MINER DAMAGE OF A SOLDER JOINT IN NARROW-BAND RANDOM VIBRATION

THE PROBLEM

A large ceramic package is soldered to a board with SnPb joints. Random shaking excites one resonance of the assembly, and the stress in one joint follows it. Treat the joint as a model system with these data:

• Response frequency: f = 150 Hz, one stress cycle per period.
• Stress in the joint: stationary, Gaussian, narrow-band, with zero mean and a given rms value σ = 4 MPa.
• Fatigue law: N S^b = C, where N is the number of cycles to failure at constant stress amplitude S. The assumed exponent is b = 6. The law passes through an assumed reference point of N₀ = 10⁶ cycles at S₀ = 15 MPa.
• Required life under this vibration: t_req = 500 h, with 1 h = 3600 s.

Conventions: the amplitude S is half the peak-to-peak range of a cycle. The fatigue law holds for zero-mean cycles and is taken to apply at every amplitude. A cycle of amplitude S adds the damage 1/N(S), damages add linearly (Miner's rule), and D = 1 counts as failure.

Find:

(a) a formula for the expected damage per unit time;
(b) its value, and the time T at which the expected damage reaches 1;
(c) the life that a sine wave of the same rms stress would give, and the constant amplitude that does the same damage as the random stress;
(d) the amplitude around which the damage is concentrated, and the share of damage done by cycles with S > 3σ;
(e) the largest rms stress that meets the required life.

PART (a): FROM GAUSSIAN STRESS TO DAMAGE RATE

Step 1. The distribution of amplitudes

Write the narrow-band stress as

x(t) = A cos(2πft) + B sin(2πft).

Here A and B vary so slowly that they are nearly constant over one period. At any instant they are independent Gaussian variables with mean zero and variance σ². The mean square of x is then σ²(cos² + sin²) = σ², as the data require.

Over one period the stress is a sine wave of amplitude S = √(A² + B²).

Stop and predict: x is most likely to be found near zero. Is the amplitude S also most likely to be near zero?

Answer: no. The joint probability density of A and B is

[1/(2πσ²)] exp[−(A² + B²)/(2σ²)].

It depends on S alone. In the plane of A and B, the amplitudes between S and S + dS fill a ring of area 2πS dS. Multiplying density by area gives

p(S) dS = (S/σ²) exp[−S²/(2σ²)] dS.

This is the Rayleigh density. The factor S comes from the ring's circumference and makes p vanish at S = 0. Setting dp/dS = 0 gives 1 − S²/σ² = 0, so the most likely amplitude is S = σ.

Step 2. The mean damage of one cycle

A cycle of amplitude S adds 1/N = S^b/C. Its expected value is

E[1/N] = (1/C) ∫₀^∞ S^b p(S) dS.

Stop and predict: could you put the mean amplitude into S^b and skip the integral?

Answer: no. For b > 1 the function S^b curves upward, so by Jensen's inequality the mean of S^b exceeds the b-th power of the mean for this spread of amplitudes. The integral is needed.

Substitute u = S²/(2σ²). Then

du = S dS/σ², p(S) dS = e^(−u) du, S^b = (√2 σ)^b u^(b/2).

The integral becomes

E[S^b] = (√2 σ)^b ∫₀^∞ u^(b/2) e^(−u) du = (√2 σ)^b Γ(1 + b/2).

The last step is the definition of the gamma function, Γ(z) = ∫₀^∞ u^(z−1) e^(−u) du, with z = 1 + b/2.

Step 3. From one cycle to a rate

Stop and predict: neighbouring cycles of a narrow-band stress have similar amplitudes. Does this correlation change the expected damage?

Answer: no. The expected value of a sum is the sum of the expected values, whether or not the terms are independent. In a time t there are ft cycles, each with the same expected damage, so

E[D(t)] = f t E[1/N].

The expected damage rate is therefore

ν = (f/C) (√2 σ)^b Γ(1 + b/2).

Check the units: C has the unit of stress to the power b, which cancels that of σ^b. The factor f leaves 1/s, as a damage rate needs.

The expected damage reaches 1 at

T = 1/ν.

T is defined through the mean: at time T, the damage of an individual joint is a random number whose mean is 1.

PART (b): THE NUMBERS

First find C from the reference point:

C = N₀ S₀⁶ = 10⁶ × (15 MPa)⁶ = 1.14 × 10¹³ MPa⁶.

For b = 6 the gamma function is Γ(4) = 3! = 6, and (√2)⁶ = 8. Hence

E[S⁶] = 8 × 6 × σ⁶ = 48 σ⁶.

With σ⁶ = 4096 MPa⁶, the mean damage per cycle is

E[1/N] = 48 × 4096 MPa⁶ / (1.14 × 10¹³ MPa⁶) = 1.73 × 10⁻⁸.

Multiply by the frequency:

ν = 150 s⁻¹ × 1.73 × 10⁻⁸ = 2.59 × 10⁻⁶ s⁻¹.

The time to unit expected damage is

T = 1/ν = 3.86 × 10⁵ s = 107 h.

This is shorter than the required 500 h. By the end of the required time the expected damage would be

E[D(t_req)] = ν t_req = 4.66.

The model joint misses the requirement.

PART (c): WHY A SINE WAVE OF EQUAL RMS MISLEADS

Stop and predict: replace the random stress by a steady sine wave with the same rms stress and frequency. Does the calculated life stay the same, fall or rise?

Answer: it rises. A sine wave of rms value σ has the constant amplitude √2 σ = 5.66 MPa. Its damage per cycle is (√2 σ)⁶/C. This is the random result without the factor Γ(4) = 6, so the life is six times as long:

T_sine = 6T = 644 h.

This exceeds the required 500 h. The sine calculation would pass a joint that the random calculation rejects. The two stresses have the same mean square, but the damage depends on the sixth power of the amplitude, and the random stress contains cycles well above √2 σ.

Now find the constant amplitude S_eq that does the same damage as the random stress. Equate the damage per cycle:

S_eq⁶ = (√2 σ)⁶ Γ(4),

S_eq = √2 σ × 6^(1/6) = 7.63 MPa.

Check it through the fatigue law. At this amplitude the joint lasts C/S_eq⁶ = 5.79 × 10⁷ cycles. Dividing by 150 s⁻¹ gives 107 h, which is T again.

PART (d): WHICH CYCLES DO THE DAMAGE?

Stop and predict: the most likely amplitude is σ. Is most damage done near σ, or at larger amplitudes?

The damage contributed by amplitudes between S and S + dS is proportional to

S⁶ p(S) dS ∝ S⁷ exp[−S²/(2σ²)] dS.

Set the derivative of its logarithm to zero:

7/S − S/σ² = 0, so S* = √7 σ = 10.6 MPa.

The damage density peaks at √7 times the most likely amplitude. The factor S⁶ shifts the weight towards rarer but larger cycles.

Now take the cycles with S > 3σ, that is, above 12 MPa. In the variable u the threshold is u₀ = 3²/2 = 9/2. The share of cycles above it is

∫ e^(−u) du from u₀ to ∞ = e^(−u₀) = 1.11 %.

Stop and predict: what share of the damage do these cycles carry? Write down a guess before you continue.

For the damage, each cycle is weighted by S⁶, which is proportional to u³. The share is

q = (1/6) ∫ u³ e^(−u) du from u₀ to ∞.

The divisor 6 = Γ(4) is the same integral taken from zero. Three integrations by parts lower the power of u to zero and give

q = e^(−u₀) (1 + u₀ + u₀²/2 + u₀³/6).

With u₀ = 9/2 the bracket is 30.81, and

q = 34.2 %.

So 1.11 % of the cycles do 34.2 % of the expected damage. If a calculation cut off the amplitudes at 3σ, it would lose this share of the damage rate and lengthen the life by the factor 1/(1 − q) = 1.52.

Weighting each cycle by S⁶ turns the amplitude density p(S) into the damage density; both are plotted for σ = 4 MPa and b = 6, each scaled to unit total area. The cycle curve peaks at σ and leaves only a thin tail beyond 3σ, while the damage curve peaks just below 3σ and keeps a large part of its area beyond it.

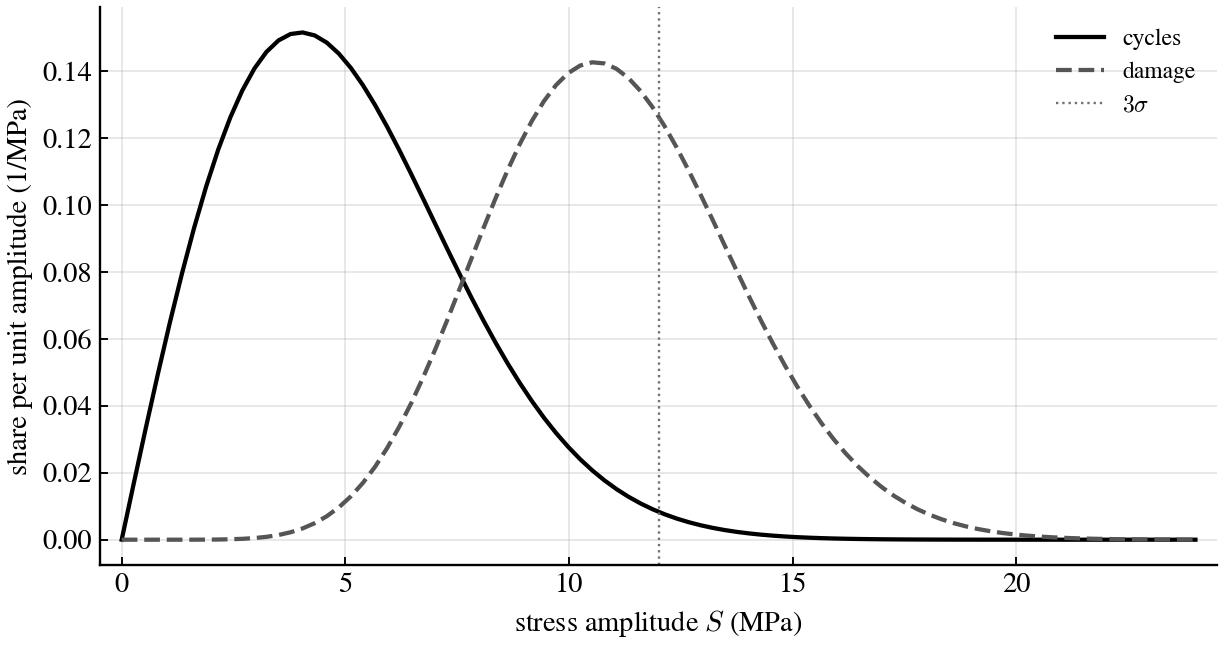

PART (e): THE ALLOWABLE STRESS

Stop and predict: the life must grow from 107 h to 500 h, a factor of 4.66. Must the rms stress fall by the same factor?

Answer: no. At fixed f, b and C the formula gives T ∝ σ^(−6). The stress must fall by the sixth root of the factor in life:

σ_max = σ (T/t_req)^(1/6)
= 4 MPa × (107 h / 500 h)^(1/6)
= 3.09 MPa.

The rms stress must therefore be reduced by 22.6 %.

The same power law works in the other direction: an error in σ enters the life with the sixth power. If the true rms stress were twice the value used, the life would be shorter by a factor of 2⁶ = 64.

RESULTS

(a) ν = (f/C) (√2 σ)^b Γ(1 + b/2), and T = 1/ν.
(b) ν = 2.59 × 10⁻⁶ s⁻¹ and T = 107 h, below the required 500 h.
(c) T_sine = 644 h, and S_eq = 7.63 MPa.
(d) The damage density peaks at 10.6 MPa; cycles above 3σ do 34.2 % of the damage.
(e) σ_max = 3.09 MPa.

The numbers belong to the model joint with its assumed fatigue law. The formula rests on four premises: a stationary zero-mean Gaussian stress, a narrow band with one cycle per period, a power law at all amplitudes, and linear addition of damage.